Radial etch nonuniformity in a spinning film: how thin is the concentration layer?

The question

I am thinning silicon with HF-HNO3 on a 300 mm wafer. The liquid is dispensed at the centre with volume flow Q while the wafer spins at angular speed ω. For a diffusion-limited etch the thin-layer result for the local mass-transfer coefficient is

k₀ = [2/(3Γ(4/3))] D^(2/3) b^(1/3) r^(−2/9), b = (ω²/ν)[3νQ/(2πω²)]^(1/3).

Here Γ is the gamma function, and the numerical prefactor is 0.747. D is the diffusivity of the limiting reactant, ν the kinematic viscosity and r the radius. The assumption I want to examine is that the concentration layer is much thinner than the liquid film.

Premises I keep: steady axisymmetric flow; a film much thinner than r; liquid turning with the wafer, so that viscous shear balances centrifugal force; no stress at the free surface; constant D and ν; no radial diffusion. One dilute reactant enters at concentration c₀, is consumed to zero concentration at the silicon, and does not cross the free surface. I extend the film law to r = 0 and start the concentration layer there. Surface recession and gas evolution are left out of the model.

The film

With z measured up from the wafer and h(r) the film thickness, the force balance ν ∂²u/∂z² = −ω²r gives the radial velocity

u = (ω²r/ν)(hz − z²/2).

Integrating over the film gives Q = 2πω²r²h³/(3ν), hence

h = [3νQ/(2πω²r²)]^(1/3).

The wall shear rate is ω²rh/ν = b r^(1/3), which is where b comes from.

I now use η = z/h. The flow passing below height z is Q(3η² − η³)/2. It depends on η alone, so each streamline keeps its η. Following the liquid, the convective derivative is therefore u(∂c/∂r) at fixed η, and the vertical velocity is already accounted for. With C = c/c₀ the transport equation becomes

(ω²rh⁴/(νD)) (η − η²/2) ∂C/∂r = ∂²C/∂η².

Define X by dX/dr = 3νD/(ω²rh⁴) and X(0) = 0. Since h varies as r^(−2/3), integration gives X = 9νD/(8ω²h⁴), and

3(η − η²/2) ∂C/∂X = ∂²C/∂η²,

with C = 1 at X = 0, C = 0 at η = 0, and ∂C/∂η = 0 at η = 1.

Where the assumption enters

It enters here, in two places. The thin-layer derivation replaces η − η²/2 by η, which makes the velocity profile linear. It also moves the free surface to infinity, replacing the no-flux condition at η = 1 by C → 1. I want to know what each replacement costs.

The natural small parameter is

g = (3X)^(1/3) = (3/2)[νD/(ω²h⁴)]^(1/3).

With s = η/g, the equation turns into

∂²C/∂s² = 3s(1 − gs/2)(g ∂C/∂g − s ∂C/∂s).

Setting g = 0 in the bracket 1 − gs/2, and seeking C as a function of s alone, gives F₀″ + 3s²F₀′ = 0. Its solution with F₀(0) = 0 and F₀(∞) = 1 is

F₀ = (1/Γ(4/3)) ∫₀ˢ exp(−t³) dt.

The wall flux is D c₀ (∂C/∂η)/h at η = 0, so k₀h/D = 1/(gΓ(4/3)). Inserting g and h returns the formula for k₀ above, with its r^(−2/9).

The free surface first. At η = 1, F₀ has the slope exp(−1/g³)/(gΓ(4/3)) instead of zero. As g → 0 this vanishes faster than any power of g. The missing boundary therefore contributes nothing to an expansion in powers of g, and the first correction comes from the curvature of the velocity profile.

The first correction

I write C = F₀ + gF₁ + … and collect the terms linear in g:

F₁″ + 3s²F₁′ − 3sF₁ = (3/2)s³F₀′ = [3/(2Γ(4/3))] s³ exp(−s³).

The conditions are F₁(0) = 0 and F₁(∞) = 0. Let E = exp(−s³) and G = ∫ₛ^∞ exp(−t³) dt. Applying the left-hand operator to two trial functions gives

s²E → (2 − 15s³)E,
sG → −2E.

Their sum gives −15s³E, so

F₁ = −(s²E + sG)/(10Γ(4/3)).

This satisfies both conditions. It is also the one solution that does: a homogeneous solution that vanishes at s = 0 is a multiple of s, and it grows at large s.

At the wall, s²E has zero slope and sG has slope G(0) = Γ(4/3). The gamma functions cancel and F₁′(0) = −1/10. Hence

kh/D = 1/(gΓ(4/3)) − 1/10 + terms that vanish with g,

or, to this order,

k = k₀ − D/(10h).

With the layer thickness defined as δ = D/k₀, this reads

k/k₀ = 1 − δ/(10h).

The sign makes sense to me. The parabolic profile lies below its wall tangent, so the liquid inside the layer brings in reactant more slowly than the linear profile supposes. What I had not anticipated is the small factor 1/10: a layer occupying a sizeable part of the film changes k by a tenth of that part.

What happens to the scalings

Let e = δ/(10h). From the laws for h and k₀, e varies as r^(8/9) ω^(2/9) Q^(−4/9). To first order in e the local logarithmic slopes of k become

with r: −2/9 − (8/9)e
with ω: 4/9 − (2/9)e
with Q: 1/9 + (4/9)e

The correction therefore steepens the radial decline. It weakens the response to spin speed and strengthens the response to flow. Spinning faster thins the film more than it thins the concentration layer, so at fixed Q it makes the thin-layer assumption worse.

Numbers for the wafer

I take 10 revolutions per second and Q = 30 cm³/s. For the liquid I assume ν = 0.02 cm²/s and D = 10⁻⁵ cm²/s. These are round parameters of a model etchant, so the values below belong to the model and are not measured properties of an HF-HNO3 mixture.

Radius 50 mm:
h = 143 µm, δ = 20.4 µm, δ/h = 0.143
k₀ = 48.9 µm/s, corrected k = 48.2 µm/s
reduction 1.43 %

Radius 100 mm:
h = 89.9 µm, δ = 23.8 µm, δ/h = 0.265
k₀ = 41.9 µm/s, corrected k = 40.8 µm/s
reduction 2.65 %

Radius 150 mm, the edge:
h = 68.6 µm, δ = 26.1 µm, δ/h = 0.380
k₀ = 38.3 µm/s, corrected k = 36.9 µm/s
reduction 3.80 %

At the edge the layer takes up more than a quarter of the film, so "much thinner" is a poor description there. The coefficient nevertheless falls by 3.80 %, because of the factor 1/10.

Can I trust one term at the edge?

To find out, I solve the X equation with the full parabolic profile and the no-flux free surface. I expand C in 40 functions sin((n + 1/2)πη), starting at n = 0. Each satisfies both boundary conditions, and projecting the equation onto them gives a linear matrix problem in X.

The quantity to watch is 1/(gΓ(4/3)) − kh/D, which the first correction puts at 1/10. The matrix solution gives 0.103 at g = 0.2 and 0.109 at the wafer edge, where g = 0.426. The value at the smaller g lies closer to 1/10, as the expansion requires. At the edge the matrix solution lowers k by 4.15 % relative to k₀, against 3.80 % from the single term. One term is enough for my purpose.

How well does the single term hold as the concentration layer fills more of the film? The plot shows the reduction of k relative to k₀ against δ/h, the only parameter it depends on here: the line is δ/(10h), and the two points are the matrix solution at g = 0.2 and at the wafer edge, g = 0.426. Both points lie above the line, the one at the edge by the wider gap, so the single term slightly underestimates the reduction.

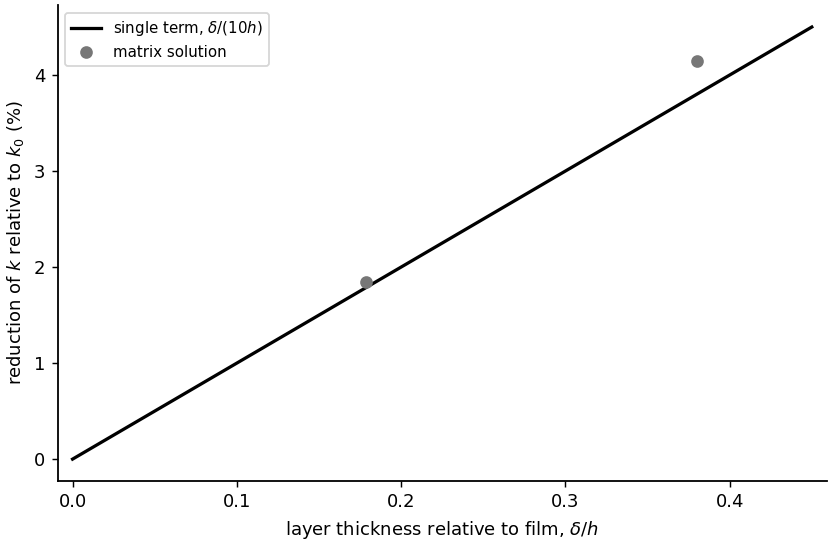

What it does to the thinning profile

If the reactant supply sets the etch rate, with fixed c₀ and fixed stoichiometry, the removed depth at each radius is proportional to k. Suppose I etch until 40 µm of silicon is gone at radius 50 mm. At the edge the thin-layer formula then predicts a removal of 31.3 µm, and the corrected one 30.6 µm. The edge is left thicker by a further 0.754 µm.

That is smaller than the reduction in k at the edge alone would suggest, because the reference radius has its own reduction. For the profile, the difference between the two reductions is what counts.

Where I would draw the line

Suppose I accept a reduction of 1 %, which means δ/h = 1/10. Since δ/h varies as r^(8/9), the uncorrected formula meets this out to r = 33.4 mm under the stated conditions. To meet it at the edge by flow alone, with δ/h varying as Q^(−4/9), Q would have to rise by a factor of 20.2, to 606 cm³/s. Within this model it is far cheaper to subtract D/(10h) from k₀.